\section*{Resonant charge exchange: the Firsov criterion and the logarithmic law}

When a copper ion passes a copper atom, the pair can separate with the charge on the other nucleus:
\begin{equation}
\mathrm{Cu}_A^{+}+\mathrm{Cu}_B\;\rightarrow\;\mathrm{Cu}_A+\mathrm{Cu}_B^{+}.
\end{equation}
The two nuclei are labelled $A$ and $B$. The electronic energy is the same before and after, so the process is resonant. This guide derives its cross section twice. At each prompt, stop and write down your answer before reading on.

\subsection*{Conventions and the result}

Let $|A\rangle$ and $|B\rangle$ be the electronic states with the positive charge on $A$ and on $B$. The model keeps these two states, takes them as orthonormal, and combines them into
\begin{equation}
|g\rangle=\frac{|A\rangle+|B\rangle}{\sqrt2},\qquad
|u\rangle=\frac{|A\rangle-|B\rangle}{\sqrt2},
\end{equation}
with potential energies $V_g(R)$ and $V_u(R)$ at nuclear separation $R$. The full splitting is
\begin{equation}
D(R)=V_u(R)-V_g(R)=D_0e^{-\gamma R}.
\end{equation}
Let $v$ be the relative speed, $b$ the impact parameter and $C$ Euler's constant, equal to 0.5772. The result to be derived is
\begin{equation}
\sigma\simeq\frac{\pi b_c^2}{2},\qquad
\frac{D(b_c)}{2\hbar v}\sqrt{\frac{2\pi b_c}{\gamma}}=\frac{e^{-C}}{2},
\label{result}
\end{equation}
for $\gamma b_c\gg1$. The right-hand side of the criterion is 0.281. Of its two roots in $b_c$, the larger one is meant.

\subsection*{Route 1: a straight path and an equal-area argument}

\textbf{Step 1: the transfer probability.} Let the nuclei pass on a straight line at constant speed, so that $R(t)=\sqrt{b^2+v^2t^2}$. In the basis $(|A\rangle,|B\rangle)$ the electronic Hamiltonian is
\begin{equation}
H(t)=\frac{V_g+V_u}{2}\begin{pmatrix}1&0\\0&1\end{pmatrix}
-\frac{D}{2}\begin{pmatrix}0&1\\1&0\end{pmatrix}.
\end{equation}

\emph{Predict: does time ordering matter here?}

It does not. The two matrices are constant and commute, so $H(t)$ commutes with $H(t')$, and the evolution operator is an ordinary exponential. The first term gives a common phase. The second gives $\exp(i\zeta\sigma_x)=\cos\zeta+i\sigma_x\sin\zeta$, where $\sigma_x$ is the off-diagonal matrix above and
\begin{equation}
\zeta(b)=\frac{1}{2\hbar}\int_{-\infty}^{\infty}D(R(t))\,dt .
\end{equation}
Starting from $|A\rangle$, the probability of ending in $|B\rangle$ is therefore
\begin{equation}
P(b)=\sin^2\zeta(b),\qquad \sigma=2\pi\int_0^\infty b\,\sin^2\zeta(b)\,db .
\label{impact}
\end{equation}

\textbf{Step 2: the phase.} Put $x=vt$. For $\gamma b\gg1$ the exponential confines the integral to $x^2\sim b/\gamma\ll b^2$.

\emph{Predict: which expansion of $R$ turns this into a Gaussian integral?}

It is $R\simeq b+x^2/(2b)$, and so
\begin{equation}
\zeta(b)\simeq\frac{D(b)}{2\hbar v}\int_{-\infty}^{\infty}e^{-\gamma x^2/(2b)}dx
=\frac{D(b)}{2\hbar v}\sqrt{\frac{2\pi b}{\gamma}} .
\label{phase}
\end{equation}
The next term of the expansion, $-x^4/(8b^3)$, changes $\zeta$ by a relative amount of order $1/(\gamma b)$.

\textbf{Step 3: the boundary radius.} At small $b$ the phase is large and $\sin^2\zeta$ oscillates about $1/2$. At large $b$ it tends to zero. Compare it with a step that equals $1/2$ for $b<b_c$ and zero beyond. With $w(b)$ the difference between $\sin^2\zeta$ and this step,
\begin{equation}
\sigma-\frac{\pi b_c^2}{2}=2\pi\int_0^\infty b\,w(b)\,db .
\label{difference}
\end{equation}

\emph{Predict: what should fix $b_c$?}

The non-oscillating part of $w$ is confined to a strip around $b_c$ whose width is of order $1/\gamma$. To leading order the factor $b$ is $b_c$ there, so $b_c$ should make $\int w\,db$ vanish: the excess area outside must balance the deficit inside. Near $b_c$ write
\begin{equation}
\zeta(b)\simeq\zeta_c\,e^{-a(b-b_c)},\qquad
a=-\left.\frac{d\ln\zeta}{db}\right|_{b_c}=\gamma-\frac{1}{2b_c}.
\label{tangent}
\end{equation}
Then $db=-d\zeta/(a\zeta)$. With $\zeta(0)\gg1$, so that the upper limit may be taken to infinity, $\int w\,db=J/a$, where
\begin{equation}
J(\zeta_c)=\int_0^{\zeta_c}\frac{\sin^2\zeta}{\zeta}\,d\zeta
-\frac12\int_{\zeta_c}^{\infty}\frac{\cos2\zeta}{\zeta}\,d\zeta .
\end{equation}
The second term follows from $\sin^2\zeta-\frac12=-\frac12\cos2\zeta$.

\emph{Predict: what is $dJ/d\zeta_c$?}

The trigonometric functions cancel:
\begin{equation}
\frac{dJ}{d\zeta_c}=\frac{\sin^2\zeta_c}{\zeta_c}+\frac{\cos2\zeta_c}{2\zeta_c}=\frac{1}{2\zeta_c}.
\end{equation}
Hence $J=\frac12\ln(2\zeta_c)+J(1/2)$. With $t=2\zeta$, the known integral representation of Euler's constant gives
\begin{equation}
J(1/2)=\frac12\left[\int_0^1\frac{1-\cos t}{t}\,dt-\int_1^\infty\frac{\cos t}{t}\,dt\right]=\frac C2 .
\end{equation}
The areas balance when $\ln(2\zeta_c)+C=0$, that is
\begin{equation}
\zeta_c=\frac{e^{-C}}{2}.
\end{equation}
Inserted in \eqref{phase}, this is the criterion in \eqref{result}.

\textbf{Step 4: the order of the remainder.} In \eqref{difference} the factor $b-b_c$ is of order $1/\gamma$ and is integrated over a strip of width of order $1/\gamma$. What remains is of order $1/\gamma^2$, a relative correction of order $1/(\gamma b_c)^2$. The correction to $\zeta$ found in Step 2 shifts $b_c$ by an amount of order $1/(\gamma^2b_c)$, which gives the same relative order in $\sigma$.

\subsection*{Route 2: partial waves and a Mellin transform}

\textbf{Step 1: the exchange amplitude.} Now use stationary scattering states. Let $\mu$ be the reduced mass and $k=\mu v/\hbar$. The incoming wave is $e^{ikz}|A\rangle=e^{ikz}(|g\rangle+|u\rangle)/\sqrt2$. The $g$ and $u$ parts scatter independently, with amplitudes $f_g$ and $f_u$.

\emph{Predict: what is the amplitude for leaving in $|B\rangle$?}

Projecting $(f_g|g\rangle+f_u|u\rangle)/\sqrt2$ on $|B\rangle$ gives $(f_g-f_u)/2$. With phase shifts $\delta_l^g$ and $\delta_l^u$,
\begin{equation}
f_{\rm ex}=\frac{1}{4ik}\sum_{l=0}^{\infty}(2l+1)\left(e^{2i\delta_l^g}-e^{2i\delta_l^u}\right)P_l(\cos\theta).
\end{equation}
Orthogonality of the Legendre polynomials and $|e^{2i\alpha}-e^{2i\beta}|^2=4\sin^2(\alpha-\beta)$ give
\begin{equation}
\sigma=\frac{\pi}{k^2}\sum_{l=0}^{\infty}(2l+1)\sin^2\left(\delta_l^g-\delta_l^u\right).
\label{partial}
\end{equation}

\textbf{Step 2: the phase difference.} The JWKB phase shift is the difference between the integrals of the radial wave number with and without the potential. That wave number is
\begin{equation}
\sqrt{k^2-\frac{2\mu V(R)}{\hbar^2}-\frac{(l+1/2)^2}{R^2}} .
\end{equation}
Set $l+1/2=kb$ and expand to first order in $V$. The shift of the turning point does not contribute at this order, because the wave number vanishes there. Hence
\begin{equation}
\delta_l=-\frac{1}{\hbar v}\int_b^\infty\frac{V(R)\,R\,dR}{\sqrt{R^2-b^2}} .
\end{equation}

\emph{Predict: which substitution suits the exponential splitting?}

With $R=b\cosh t$ the difference becomes a modified Bessel function:
\begin{equation}
\zeta\equiv\delta_l^g-\delta_l^u=\frac{D_0b}{\hbar v}\int_0^\infty e^{-\gamma b\cosh t}\cosh t\,dt
=\frac{D_0b}{\hbar v}K_1(\gamma b).
\label{bessel}
\end{equation}
For $\gamma b\gg1$, $K_1(\gamma b)\simeq\sqrt{\pi/(2\gamma b)}\,e^{-\gamma b}$, so
\begin{equation}
\zeta(b)\simeq\frac{D(b)}{2\hbar v}\sqrt{\frac{2\pi b}{\gamma}} .
\end{equation}

\textbf{Step 3: from a sum to a Mellin integral.} Replace the sum over $l$ by an integral over $b=(l+1/2)/k$, with $(2l+1)\,dl=2k^2b\,db$. Replace $\zeta$ by its tangent exponential $Ze^{-ab}$, with $Z=\zeta_ce^{ab_c}$ and $a$ as in \eqref{tangent}. Here $\zeta_c=\zeta(b_c)$ is still free. Then
\begin{equation}
\sigma=2\pi F,\qquad F=\int_0^\infty b\,\sin^2\left(Ze^{-ab}\right)db .
\end{equation}
For $-2<\mathrm{Re}\,s<0$, integration by parts and the standard Mellin transform of the sine give
\begin{equation}
\int_0^\infty\zeta^{s-1}\sin^2\zeta\,d\zeta=-2^{-s-1}\,\Gamma(s)\cos\frac{\pi s}{2}.
\label{mellin}
\end{equation}
Invert this transform on a line $\mathrm{Re}\,s=c$ with $-2<c<-1/2$, where the inversion integral converges absolutely. Then integrate over $b$ using $\int_0^\infty b\,e^{abs}db=1/(a^2s^2)$:
\begin{equation}
F=-\frac{1}{2\pi i}\int_{c-i\infty}^{c+i\infty}\frac{2^{-s-1}\,\Gamma(s)\cos(\pi s/2)\,Z^{-s}}{a^2s^2}\,ds .
\end{equation}

\emph{Predict: for large $Z$, which way should the line be moved, and what does it cross?}

Move it to the right, where $Z^{-s}$ decreases. It crosses a triple pole at $s=0$. On the line $\mathrm{Re}\,s=1$ the integrand falls as $|s|^{-3/2}$, so the remaining integral converges and is at most of order $1/(a^2Z)$. Since $\Gamma(s)=\Gamma(1+s)/s$, the crossed pole contributes $1/(2a^2)$ times the coefficient of $s^2$ in
\begin{equation}
\Gamma(1+s)\cos\frac{\pi s}{2}\,e^{-s\ln(2Z)}
=e^{-s[\ln(2Z)+C]}\left(1+\frac{\pi^2s^2}{12}-\frac{\pi^2s^2}{8}+\dots\right).
\end{equation}
Thus, up to that remainder,
\begin{equation}
\sigma=\frac{\pi}{2a^2}\left\{\left[\ln(2Z)+C\right]^2-\frac{\pi^2}{12}\right\}.
\label{mellinresult}
\end{equation}

\textbf{Step 4: reading off the criterion.} Insert $\ln Z=ab_c+\ln\zeta_c$:
\begin{equation}
\sigma=\frac{\pi}{2}\left\{\left[b_c+\frac{\ln(2\zeta_c)+C}{a}\right]^2-\frac{\pi^2}{12a^2}\right\}.
\end{equation}

\emph{Predict: which $\zeta_c$ removes the correction linear in $b_c$?}

It is $\zeta_c=e^{-C}/2$. What is left is
\begin{equation}
\sigma=\frac{\pi b_c^2}{2}\left[1-\frac{\pi^2}{12(ab_c)^2}\right],
\end{equation}
whose leading term is \eqref{result}. The bracket belongs to the tangent-exponential phase.

\subsection*{The logarithmic law}

Take the logarithm of the criterion:
\begin{equation}
\gamma b_c-\frac12\ln(\gamma b_c)=\ln\left(\frac{\sqrt{2\pi}\,e^{C}D_0}{\gamma\hbar v}\right).
\label{root}
\end{equation}

\emph{Predict: how does $\sqrt\sigma$ respond to a change in $\ln v$?}

Differentiate \eqref{root} and use $\sqrt\sigma=b_c\sqrt{\pi/2}$:
\begin{equation}
\frac{d\sqrt\sigma}{d\ln v}=-\frac{\sqrt{\pi/2}}{\gamma-1/(2b_c)} .
\label{slope}
\end{equation}
For $\gamma b_c\gg1$ the slope tends to $-\sqrt{\pi/2}/\gamma$. Around a reference speed $v_1$ with boundary radius $b_1$, the law is therefore
\begin{equation}
\sqrt{\sigma(v)}\simeq\sqrt{\sigma(v_1)}-\frac{\sqrt{\pi/2}}{\gamma-1/(2b_1)}\ln\frac{v}{v_1}.
\end{equation}

\subsection*{Worked model: Cu$^+$ in copper vapour}

Take an ion mass $M$ of 63.55 amu and vapour atoms at rest, so that $v=\sqrt{2E/M}$ for ion energy $E$. The splitting has an assumed prefactor $D_0$ of 100 eV and an assumed decay constant $\gamma$ of 1.2 \AA$^{-1}$. The cross sections below are therefore those of the model. The vapour density $n$ is 10²⁰ m$^{-3}$, and the mean free path for charge exchange is $\lambda=1/(n\sigma)$.

\emph{Predict: each row below has four times the energy of the row above. What happens to $\sqrt\sigma$ from row to row?}

\begin{center}
\begin{tabular}{cccccc}
$E$ (eV) & $v$ (km/s) & $b_c$ (nm) & $\sigma$ (nm$^2$) & $\sqrt\sigma$ (nm) & $\lambda$ (cm)\\
\hline
100 & 17.4 & 0.766 & 0.922 & 0.9602 & 1.08\\
400 & 34.9 & 0.705 & 0.781 & 0.8835 & 1.28\\
1600 & 69.7 & 0.643 & 0.650 & 0.8063 & 1.54
\end{tabular}
\end{center}

The speed doubles from row to row, so $\ln v$ rises in equal steps. The two falls in $\sqrt\sigma$ are 0.0767 nm and 0.0772 nm, equal to within one per cent. This is the nearly linear fall with $\ln v$. At the middle energy, \eqref{slope} gives a slope of −0.111 nm per unit of $\ln v$.

The criterion can also be tested without the large-$\gamma b$ form of the phase. Put the Bessel phase \eqref{bessel} into \eqref{impact} and integrate numerically. At 1600 eV this gives 0.6487 nm$^2$, against 0.6501 nm$^2$ from the criterion. The two agree to within one per cent.

The impact parameter $b$ is varied in the figure, which shows $\sin^2\zeta$ with the Bessel phase and the step of Route 1, at a fixed energy of 1600 eV with $D_0$ = 100 eV and $\gamma$ = 1.2 \AA$^{-1}$. Inside $b_c$ the probability swings between 0 and 1. After its last maximum it falls smoothly towards zero, and at $b_c$ it is already down to 0.084.

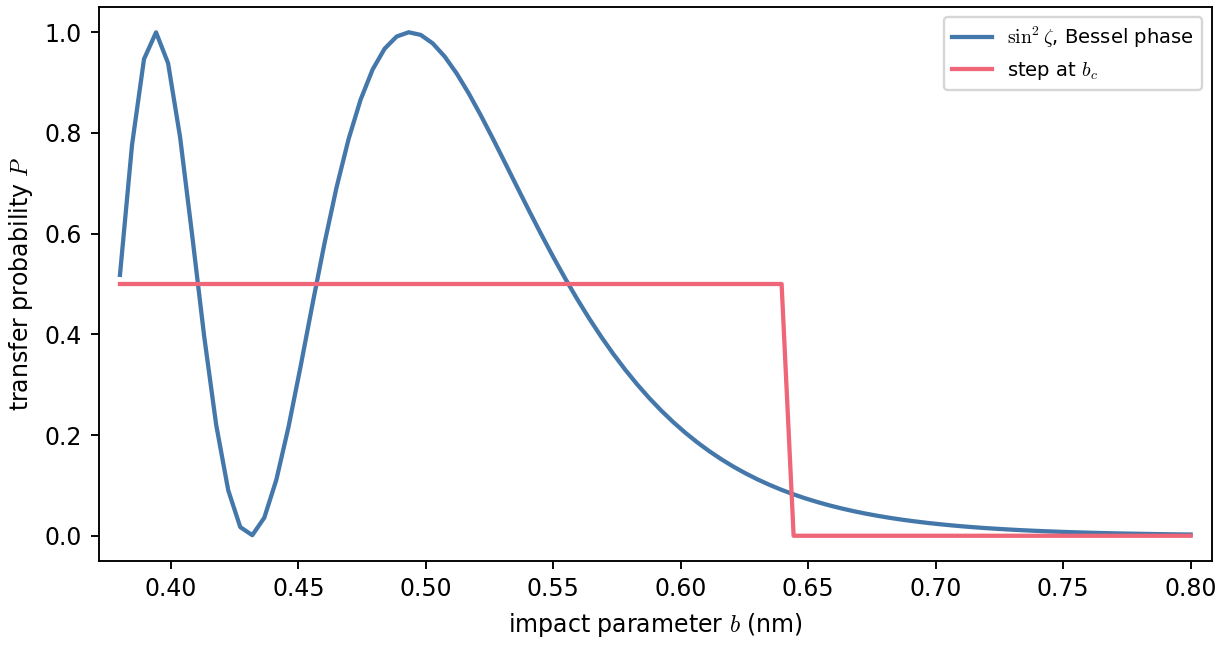

\subsection*{What each route assumes}

\textbf{Both routes} assume two electronic states, labelled nuclei, a splitting $D_0e^{-\gamma R}$, and $\gamma b_c\gg1$. Both also need $\zeta(0)\gg1$, so that $\sin^2\zeta$ oscillates many times inside $b_c$. From \eqref{bessel}, $\zeta(0)=D_0/(\gamma\hbar v)$, which is 182 at the highest energy in the table.

\textbf{Route 1} assumes a classical straight path at constant speed. The mean potential $(V_g+V_u)/2$ then drops out as a common phase. The equal-area step uses the local exponential form of $\zeta$ near $b_c$.

\textbf{Route 2} assumes no path. It assumes uncoupled scattering in $V_g$ and $V_u$, JWKB phase shifts to first order in these potentials, and a sum over $l$ that may be replaced by an integral. Near $b_c$ the replacement requires $a\ll k$, since $\zeta$ changes by about $a\zeta/k$ from one $l$ to the next. In the model $\gamma/k$ is 0.0014 at the lowest energy, and $a<\gamma$.  The Mellin step uses the tangent exponential for all $b$.